# Does the anomalous second-order diagram cancel when the Fermi surface is anisotropic?

**Question.** When I expand the grand potential to second order in the Matsubara formalism, I get a term containing $f(1-f)/T$ that has no counterpart in the zero-temperature Goldstone series. Does the shift of the chemical potential cancel it for a Fermi surface of any shape? If not, what is left for a cuprate-type square-lattice band with nearest-neighbour repulsion?

---

**Answer.** At second order the energy lies below the Goldstone value by half the density of states times the Fermi-surface variance of the first-order self-energy. This is the Kohn–Luttinger residue, which the following problems derive and evaluate.

**Conventions.** Take one band on $M$ sites, with labels $a=(\mathbf k,\sigma)$ and $H=H_0+W$:

$$H_0=\sum_a\varepsilon_a c_a^\dagger c_a,\qquad W=\frac14\sum_{abpq}v_{ab,pq}\,c_a^\dagger c_b^\dagger c_q c_p .$$

The interaction has finite range and conserves momentum and spin. Its matrix element $v$ is antisymmetrised, and "order" counts powers of $v$. Set $k_B$ and the lattice constant to 1, and write $\beta=1/T$, $\xi_a=\varepsilon_a-\mu$, $f_a=1/(e^{\beta\xi_a}+1)$ and $\bar f_a=1-f_a$.

The grand potential $\Omega$, free energy $F$, energy $E$ and density $n$ are per site. We take $M\to\infty$ first and then $T\to0$, order by order; this limit of $F$ at fixed $n$ defines the series for $E$. The band is smooth, with nonzero velocity on the Fermi surface, so the density of states there, $N(0)$, is finite. It is counted per site and for **both spins**.

## Problem 1. Find the grand potential to second order

**Solution.** Wick's theorem in the thermal state of $H_0$ splits the interaction as

$$W=M\Omega_1+\sum_a\Sigma_1(a)\,(\hat n_a-f_a)+\widetilde W ,$$

where $\widetilde W$ has no self-contractions and

$$\Omega_1=\frac1{2M}\sum_{ab}v_{ab,ab}f_af_b,\qquad \Sigma_1(a)=\sum_b v_{ab,ab}f_b=M\frac{\partial\Omega_1}{\partial f_a}.\tag{1}$$

The conservation laws make the one-body part diagonal. With $\delta W=W-M\Omega_1$, the second cumulant is

$$\Omega_2=-\frac1{2M}\int_0^\beta d\tau\,\langle\delta W(\tau)\,\delta W(0)\rangle_0 .$$

Cross terms between the one-body part and $\widetilde W$ vanish, since they would need a self-contraction. The one-body part commutes with $H_0$, so its correlator is independent of $\tau$. The occupations fluctuate independently with variance $f_a\bar f_a$, which gives the **anomalous diagram**:

$$\Omega_{2A}=-\frac{\beta}{2M}\sum_a f_a\bar f_a\,\Sigma_1(a)^2 .\tag{2}$$

The correlator of $\widetilde W$ is $\frac14\sum|v_{ab,pq}|^2f_af_b\bar f_p\bar f_q\,e^{-\tau\Delta}$, with $\Delta=\xi_p+\xi_q-\xi_a-\xi_b$. Integrating and using $\bar f_a=f_ae^{\beta\xi_a}$ gives the **normal diagram**:

$$\Omega_{2N}=-\frac1{8M}\sum_{abpq}|v_{ab,pq}|^2\,\frac{f_af_b\bar f_p\bar f_q-\bar f_a\bar f_bf_pf_q}{\Delta}.\tag{3}$$

At $\Delta=0$ the fraction is understood as its limit.

## Problem 2. Take both diagrams to zero temperature

**Solution.** The fraction in (3) equals

$$\frac{2\sinh(\beta\Delta/2)}{\Delta\,\prod_i2\cosh(\beta\xi_i/2)},\qquad i=a,b,p,q.$$

Since $\sinh x/x$ grows with $|x|$ and $|\Delta|\le\sum_i|\xi_i|$, it is at most $1/\sum_i|\xi_i|\le1/(|\xi_a|+|\xi_b|)$. This bound is integrable for finite $N(0)$, so dominated convergence lets us replace each $f$ by a step. The two terms in the numerator then contribute equally, and

$$\Omega_{2N}\to E_2^{G}=-\frac1{4M}\sum_{ab\ \mathrm{filled}}\ \sum_{pq\ \mathrm{empty}}\frac{|v_{ab,pq}|^2}{\Delta},$$

which is the second-order Goldstone term.

For (2), define

$$N_T=\frac{\beta}{M}\sum_af_a\bar f_a,\qquad \langle A\rangle=\frac{\beta}{MN_T}\sum_af_a\bar f_aA_a .$$

The weight $\beta f\bar f=\partial f/\partial\mu$ has unit area in $\xi$ and tends to $\delta(\xi)$. Hence $N_T\to N(0)$, and $\langle A\rangle$ becomes the Fermi-surface average $\langle A\rangle_{\rm FS}$, weighted by the inverse velocity. Thus

$$\Omega_{2A}=-\tfrac12N_T\langle\Sigma_1^2\rangle\ \to\ -\tfrac12N(0)\langle\Sigma_1^2\rangle_{\rm FS}.\tag{4}$$

## Problem 3. Pass from fixed chemical potential to fixed density

**Solution.** The free energy is the stationary value of $\Omega(\mu)+\mu n$ with respect to $\mu$. Let $\mu_0$ give the density $n$ without interaction. At $\mu_0$, using (1),

$$\frac{\partial\Omega_0}{\partial\mu}=-n,\qquad\frac{\partial^2\Omega_0}{\partial\mu^2}=-N_T,\qquad\frac{\partial\Omega_1}{\partial\mu}=N_T\langle\Sigma_1\rangle .$$

Put $\mu=\mu_0+\delta\mu$, with $\delta\mu$ of first order. The terms $\mp n\,\delta\mu$ cancel, and through second order

$$F=F_0+\Omega_1+\Omega_{2N}+\Omega_{2A}+N_T\langle\Sigma_1\rangle\,\delta\mu-\tfrac12N_T\,\delta\mu^2 ,$$

with every coefficient evaluated at $\mu_0$. Stationarity gives $\delta\mu=\langle\Sigma_1\rangle$, so the last two terms add to

$$+\tfrac12N_T\langle\Sigma_1\rangle^2\ \to\ +\tfrac12N(0)\langle\Sigma_1\rangle_{\rm FS}^2 .\tag{5}$$

## Problem 4. Find the residue and identify it as an energy of deformation

**Solution.** As $T\to0$, $F_0+\Omega_1$ becomes the expectation value of $H$ in the unperturbed Fermi sea, which is the Goldstone series through first order. Adding (4) and (5), the second-order difference $\Delta E=E_2-E_2^G$ is

$$\boxed{\ \Delta E=-\tfrac12N(0)\left[\langle\Sigma_1^2\rangle_{\rm FS}-\langle\Sigma_1\rangle_{\rm FS}^2\right]=-\tfrac12N(0)\,\mathrm{Var}_{\rm FS}\,\Sigma_1\ }\tag{6}$$

A variance is non-negative, so $\Delta E\le0$, with equality when $\Sigma_1$ is constant on the Fermi surface. A spherical Fermi surface with a rotationally invariant interaction and equal spin populations is such a case.

Now deform the sea by filling states up to $\varepsilon_{\mathbf k}=\mu_0+u(\mathbf k)$, with $u$ of first order. Fixed density requires $\langle u\rangle_{\rm FS}=0$ at this order. The band energy rises by $N(0)\langle\int_0^u\xi\,d\xi\rangle_{\rm FS}=\frac12N(0)\langle u^2\rangle_{\rm FS}$. By (1), the interaction energy changes by $N(0)\langle\Sigma_1u\rangle_{\rm FS}$. Completing the square, the sum is

$$\tfrac12N(0)\left\langle\left(u+\Sigma_1-\langle\Sigma_1\rangle_{\rm FS}\right)^2\right\rangle_{\rm FS}-\tfrac12N(0)\,\mathrm{Var}_{\rm FS}\,\Sigma_1 .$$

Its minimum equals (6) and is reached at

$$u=-\left(\Sigma_1-\langle\Sigma_1\rangle_{\rm FS}\right).\tag{7}$$

The residue is therefore the energy gained by reshaping the Fermi surface. The Goldstone terms are built on the undeformed sea and lack this gain.

## Problem 5. Find the residue on the square lattice

Model the cuprate band by

$$\varepsilon_{\mathbf k}=-2t\,g_{\mathbf k}-4t'h_{\mathbf k},\qquad g_{\mathbf k}=\cos k_x+\cos k_y,\qquad h_{\mathbf k}=\cos k_x\cos k_y ,$$

with $t>0$. Take $W=U\sum_i\hat n_{i\uparrow}\hat n_{i\downarrow}+V\sum_{\langle ij\rangle}\hat n_i\hat n_j$, counting each nearest-neighbour bond once.

**Solution.** The opposite spin on the same site and the four neighbours contribute the constant $Un/2+4Vn$. The bond interaction has the Fourier transform $2g_{\mathbf q}V$, so its exchange term is $-V\int 2g_{\mathbf k-\mathbf k'}f_{\mathbf k'}\,d^2k'/(2\pi)^2$. On expanding the cosines, the sine terms vanish by reflection symmetry, and the $x$ and $y$ integrals are equal. Therefore

$$\Sigma_1(\mathbf k)=\frac{Un}{2}+4Vn-2g_{\mathbf k}V\chi,\qquad\chi=\int\frac{d^2k}{(2\pi)^2}\,f_{\mathbf k}\,\frac{g_{\mathbf k}}{2} .$$

Here $\chi=\langle c_{i\sigma}^\dagger c_{j\sigma}\rangle_0$ is the bond amplitude for one spin. The constant drops out of the variance, and $U$ with it. On the Fermi surface $g=-(\mu_0+4t'h)/2t$, so

$$\Delta E=-2(V\chi)^2N(0)\,\mathrm{Var}_{\rm FS}\,g=-8(V\chi)^2\left(\frac{t'}{t}\right)^2N(0)\,\mathrm{Var}_{\rm FS}\,h .\tag{8}$$

**Anisotropy alone is not sufficient.** For $t'=0$ and $\mu_0\ne0$ the Fermi surface is not a circle, yet the residue vanishes, because exchange merely rescales the band. For $t'\ne0$, a constant $g$ would make $h$ constant too. Fixing both leaves finitely many points, so the variance along a Fermi line is positive.

## Problem 6. Evaluate it for a hole-doped band

Use the assumed model parameters $t$ = 0.4 eV, $t'/t$ = −0.3 and $V$ = 0.2 eV, at the density $n$ = 0.85.

**Solution.** For $-t/2<t'<0$ and $4t'<\mu_0<4t-4t'$, the empty states form a pocket around $(\pi,\pi)$. In the wedge $0\le k_y\le k_x\le\pi$ its boundary is $k_y=K(k_x)$ for $k_d\le k_x\le\pi$, where

$$\cos K=-\frac{\mu_0+2t\cos k_x}{2t+4t'\cos k_x},\qquad\cos k_d=-\frac{\mu_0}{2\left(t+\sqrt{t^2-t'\mu_0}\right)} .$$

The empty states have $K<k_y<k_x$. The zone contains eight such wedges, and $g$ integrates to zero over it, so

$$n=2-\frac4{\pi^2}\int_{k_d}^\pi(k_x-K)\,dk_x ,$$

$$\chi=-\frac1{\pi^2}\int_{k_d}^\pi\left[(k_x-K)\cos k_x+\sin k_x-\sin K\right]dk_x .$$

For a quantity $A$ with the symmetry of the square, integrating $\delta(\xi)$ over $k_y$ gives

$$N(0)\langle A\rangle_{\rm FS}=\frac4{\pi^2}\int_{k_d}^\pi\frac{A(k_x,K)\,dk_x}{(2t+4t'\cos k_x)\sin K} .$$

Solving the density equation gives a $\mu_0$ inside the stated range, and the model's values are:

| Quantity | Value |
|---|---|
| $\mu_0/t$ | −1.01 |
| $N(0)$ | 1.29 per eV and site |
| $\chi$ | 0.194 |
| $\langle g\rangle_{\rm FS}$ | 0.194 |
| $\mathrm{Var}_{\rm FS}\,g$ | 0.0460 |

With the constant in $\Sigma_1$ left out, the anomalous diagram (4) contributes −0.324 meV and the shift (5) contributes 0.146 meV. The residue is **−0.178 meV per site**.

Equation (7) becomes $u=2(g-\langle g\rangle_{\rm FS})V\chi$. This is 27.6 meV on the zone diagonal and −19.6 meV at the zone edge. Electrons thus move from the region near $(\pi,0)$ towards the diagonal.

The plot below follows $u$ along the Fermi line from the zone diagonal ($k_x=k_d$) to the zone edge ($k_x=\pi$), for $t'/t$ = −0.3, $V$ = 0.2 eV and $n$ = 0.85. It falls steadily and changes sign once: states are filled where $u>0$ and emptied where $u<0$. Its Fermi-surface average vanishes, which keeps the density fixed, while its mean square sets the residue, $\Delta E=-\tfrac12N(0)\langle u^2\rangle_{\rm FS}$.

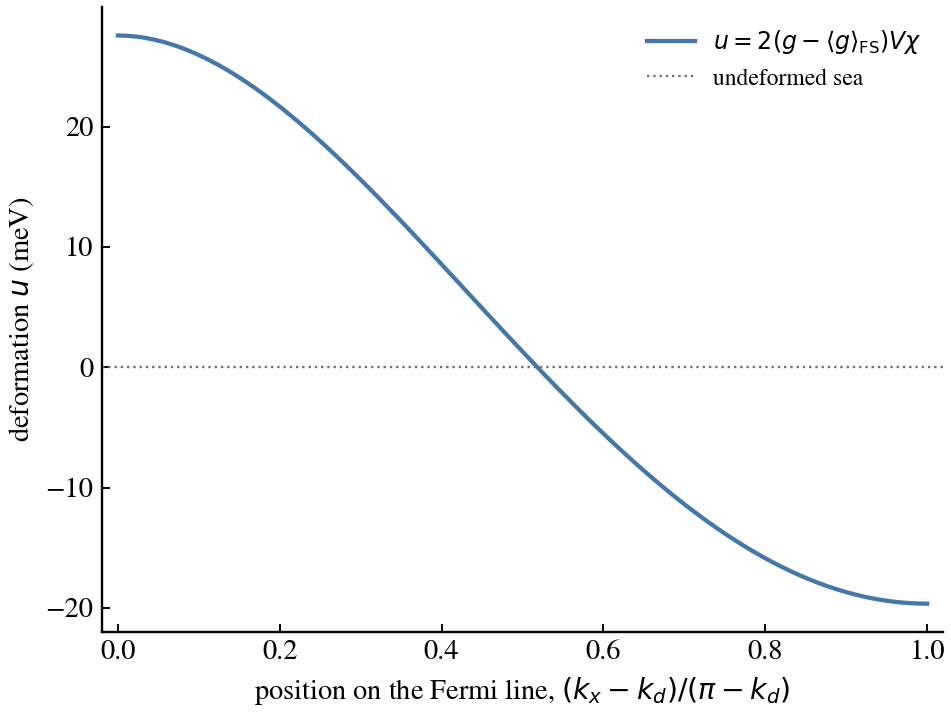

## Problem 7. Recover this residue without diagrams

**Solution.** The band $\varepsilon_{\mathbf k}+\Sigma_1(\mathbf k)$ has $t$ replaced by $t+V\chi$, with $t'$ unchanged. The deformed sea is therefore that of the hopping ratio $t'/(t+V\chi)$ at the same density.

Each of the two bonds per site has the interaction energy $V(n^2-2\chi^2)$. A Fermi sea with the symmetry of the square thus has the energy

$$\frac{\langle H\rangle}{M}=-8t\chi-8t'\eta+\frac{Un^2}{4}+2(n^2-2\chi^2)V,$$

$$\eta=\int\frac{d^2k}{(2\pi)^2}f_{\mathbf k}h_{\mathbf k}=-\frac2{\pi^2}\int_{k_d}^\pi\cos k_x\,(\sin k_x-\sin K)\,dk_x .$$

Compute $\chi$ and $\eta$ for the deformed and the undeformed sea, keep the original $t$ and $t'$ in the energy, and subtract. To isolate the second order, take the weak coupling $V/t$ = 0.01. The deformation then changes the energy per site by −0.001777 in units of $V^2/t$, while (8) gives −0.001780 in the same units. The two agree to within one percent: the model's residue is the energy gained when exchange reduces the effective ratio $|t'/t|$.